# Rotor constants and gas temperature from rotational revivals

A short laser pulse aligns gas molecules, and the alignment returns at regular intervals. We derive this signal and invert it for a model of the process gas N₂, obtaining the rotational constant, centrifugal constant, temperature and nuclear-spin weights.

## The forward model

Take collision-free linear rotors with states $|J,M\rangle$ and energies

$$E_J=hc\,[BJ(J+1)-DJ^2(J+1)^2],$$

with $B$ and $D$ in wavenumbers. At temperature $\Theta$ each state has population $p_J=g_Je^{-E_J/k_B\Theta}/Z$. Here $Z$ normalises the populations, and the spin weight $g_J$ is $g_e$ for even $J$ and $g_o$ for odd $J$.

A nonresonant, linearly polarised field $\mathcal E_0(t)\cos\omega t$ makes an angle $\theta$ with the molecular axis. The angle-dependent, cycle-averaged energy is $-\tfrac14\Delta\alpha\,\mathcal E_0^2X$, where $X=\cos^2\theta$ and $\Delta\alpha=\alpha_\parallel-\alpha_\perp$ is the polarisability anisotropy. Assume that the rotors do not move during the pulse. It then applies the operator $e^{iPX}$, with

$$P=\frac{\Delta\alpha}{4\hbar}\int\mathcal E_0^2\,dt .$$

To first order in $P$, the change in $\langle\cos^2\theta\rangle$ is $S(t)=iP\langle[X(t),X]\rangle$, where $X(t)$ evolves freely. Each pair of states $j,k$ contributes $2P(p_j-p_k)|X_{jk}|^2\sin[(E_k-E_j)t/\hbar]$. The operator $X$ conserves $M$ and changes $J$ by 0 or ±2, with

$$|\langle J+2,M|X|J,M\rangle|^2=\frac{[(J+1)^2-M^2][(J+2)^2-M^2]}{(2J+1)(2J+3)^2(2J+5)} .$$

Summing over $M$ gives

$$S(t)=\sum_J a_J\sin 2\pi\nu_Jt,\qquad a_J=P\,b_J\,(p_J-p_{J+2}),$$

$$b_J=\frac{4(J+1)(J+2)}{15(2J+3)},\qquad \nu_J=c(4J+6)(B-2Dq_J),$$

where $q_J=J^2+3J+3$.

For $D=0$ the phase of line $J$ is $2\pi(2J+3)t/T$, with $T=1/(2Bc)$. Since $2J+3$ is odd, the signal recurs after $T$ and inverts after $T/2$. Around $T/4$, even and odd lines oppose:

$$S(T/4+\tau)=-\sum_J(-1)^Ja_J\cos2\pi\nu_J\tau .$$

## The data

These readings are made for the exercise, so the inferred parameters belong to the model gas. A probe records $S(t)$ with unknown gain and shows revivals about $T_0=$ 8.38 ps apart. We adopt $T_0$ as a fixed reference.

At the delay $t_0=nT_0$, with $n=$ 10, three lines are analysed. Each phase is taken relative to a rigid rotor of period $T_0$,

$$\phi_J=2\pi\nu_Jt_0-2\pi n(2J+3),$$

and is tracked from revival to revival so that no multiple of $2\pi$ is lost.

| $J$ | Amplitude (arbitrary units) | $\phi_J$ (rad) |
|---|---|---|
| 4 | 0.87 | −0.35 |
| 9 | 0.73 | −1.27 |
| 14 | 0.91 | −3.35 |

All errors are independent. Their standard deviations are $\sigma_\phi=$ 0.02 rad for each phase and $\sigma_a=$ 2% for each amplitude. Find $B$, $D$, $\Theta$ and $r=g_e/g_o$.

## Phases give B and D

With $B_0=1/(2cT_0)$, each phase becomes a point on a straight line:

$$y_J\equiv B_0\left[1+\frac{\phi_J}{2\pi n(2J+3)}\right]=B-2Dq_J .$$

The two even lines give, with $\Delta q=q_{14}-q_4$,

$$B=\frac{q_{14}y_4-q_4y_{14}}{\Delta q},\qquad D=\frac{y_4-y_{14}}{2\Delta q}.$$

Each $y_J$ has the error $\sigma_J=B_0\sigma_\phi/[2\pi n(2J+3)]$. Independent errors add in quadrature, so

$$\sigma_B=\frac{\sqrt{q_{14}^2\sigma_4^2+q_4^2\sigma_{14}^2}}{\Delta q},\qquad \sigma_D=\frac{\sqrt{\sigma_4^2+\sigma_{14}^2}}{2\Delta q}.$$

At fixed $\sigma_\phi$, both fall as $1/n$. The results are:

- $B=$ 1.98959 ± 0.00007 cm⁻¹, hence $T=$ 8.3827 ps.
- $D=$ 5.75 × 10⁻⁶ cm⁻¹, with $\sigma_D=$ 1.5 × 10⁻⁷ cm⁻¹.

They predict $\phi_9=$ -1.28 rad, within $\sigma_\phi$ of the unused reading.

If the true delays are $1+\eta$ times the nominal ones, the inferred $B$ and $D$ are both multiplied by $1+\eta$. This bias equals $\sigma_B$ when $t_0$ is wrong by $t_0\sigma_B/B=$ 2.8 fs.

## Amplitudes give temperature and spin weights

Define

$$w_J(\Theta)=\ln\left[b_J\left(e^{-E_J/k_B\Theta}-e^{-E_{J+2}/k_B\Theta}\right)\right].$$

The gain, $P$ and $Z$ cancel in amplitude ratios:

$$\ln\frac{a_{14}}{a_4}=w_{14}-w_4,\qquad \ln r=\ln\frac{a_4}{a_9}+w_9-w_4 .$$

The sensitivity to temperature is

$$s_J=\Theta\frac{\partial w_J}{\partial\Theta}=\frac{E_J}{k_B\Theta}-\frac{u_J}{e^{u_J}-1},\qquad u_J=\frac{h\nu_J}{k_B\Theta}.$$

Because $E_{14}>E_4$, $\nu_{14}>\nu_4$ and $u/(e^u-1)$ decreases with $u$, we have $s_{14}>s_4$. The equation for $a_{14}/a_4$ therefore has at most one root $\Theta$. We find it numerically and then evaluate $r$.

Hold $B$ and $D$ fixed and let $\epsilon_J$ be the relative amplitude errors. Linearising gives

$$\frac{\delta\Theta}{\Theta}=\frac{\epsilon_{14}-\epsilon_4}{s_{14}-s_4},\qquad \frac{\delta r}{r}=(1-\lambda)\epsilon_4-\epsilon_9+\lambda\epsilon_{14},$$

where $\lambda=(s_9-s_4)/(s_{14}-s_4)=$ 0.381. Hence

$$\frac{\sigma_\Theta}{\Theta}=\frac{\sqrt2\,\sigma_a}{s_{14}-s_4},\qquad \frac{\sigma_r}{r}=\sigma_a\sqrt{1+\lambda^2+(1-\lambda)^2}.$$

We obtain $\Theta=$ 294 ± 4 K and $r=$ 2.01 ± 0.05, consistent with spin weights 2:1.

## What the parameters predict

**Quarter revival.** Let $A_e$ and $A_o$ be the sums of $a_J$ over even and odd $J$. With rigid-rotor phases, $S(T/4)=-(A_e-A_o)$. Summing through $J=61$ gives the relative amplitude $(A_e-A_o)/(A_e+A_o)=$ 0.337. If the two sums differed by their spin weights alone, this would be

$$\frac{g_e-g_o}{g_e+g_o}=\frac{r-1}{r+1},$$

which is 0.336 with error $2\sigma_r/(r+1)^2=$ 0.011. The two values agree within that error.

**Chirp.** Neighbouring lines $J$ and $J+1$ rephase for the $n$th full revival when their phase difference reaches $4\pi n$, at

$$t_J=\frac{2n}{\nu_{J+1}-\nu_J}=\frac{nT}{1-(2D/B)[1+3(J+2)^2]} .$$

For $D>0$, higher-frequency pairs arrive later, by a lag proportional to $n$. At revival 10, the pair starting at $J=14$ trails the pair starting at $J=4$ by 0.32 ps.

The plot below shows $S(t)$ around revival 10 for the inferred $B$ and $D$, with $\Theta=$ 294 K and $r=$ 2.01, beside the same lines summed with rigid-rotor phases. The rigid rotor gives a single swing, antisymmetric about $t=nT$. Centrifugal distortion spreads the rephasing times, of which $t_4$ and $t_{14}$ are marked, and draws the revival out into an oscillation that quickens as it fades.

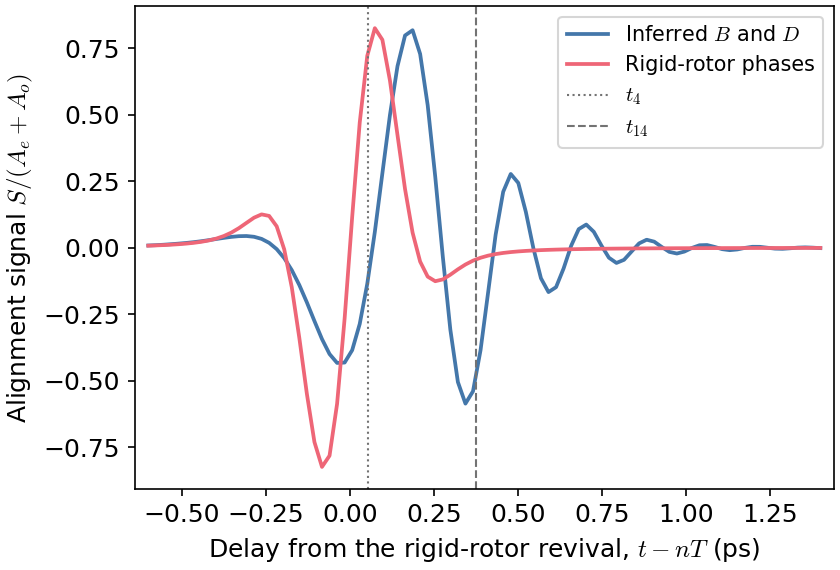

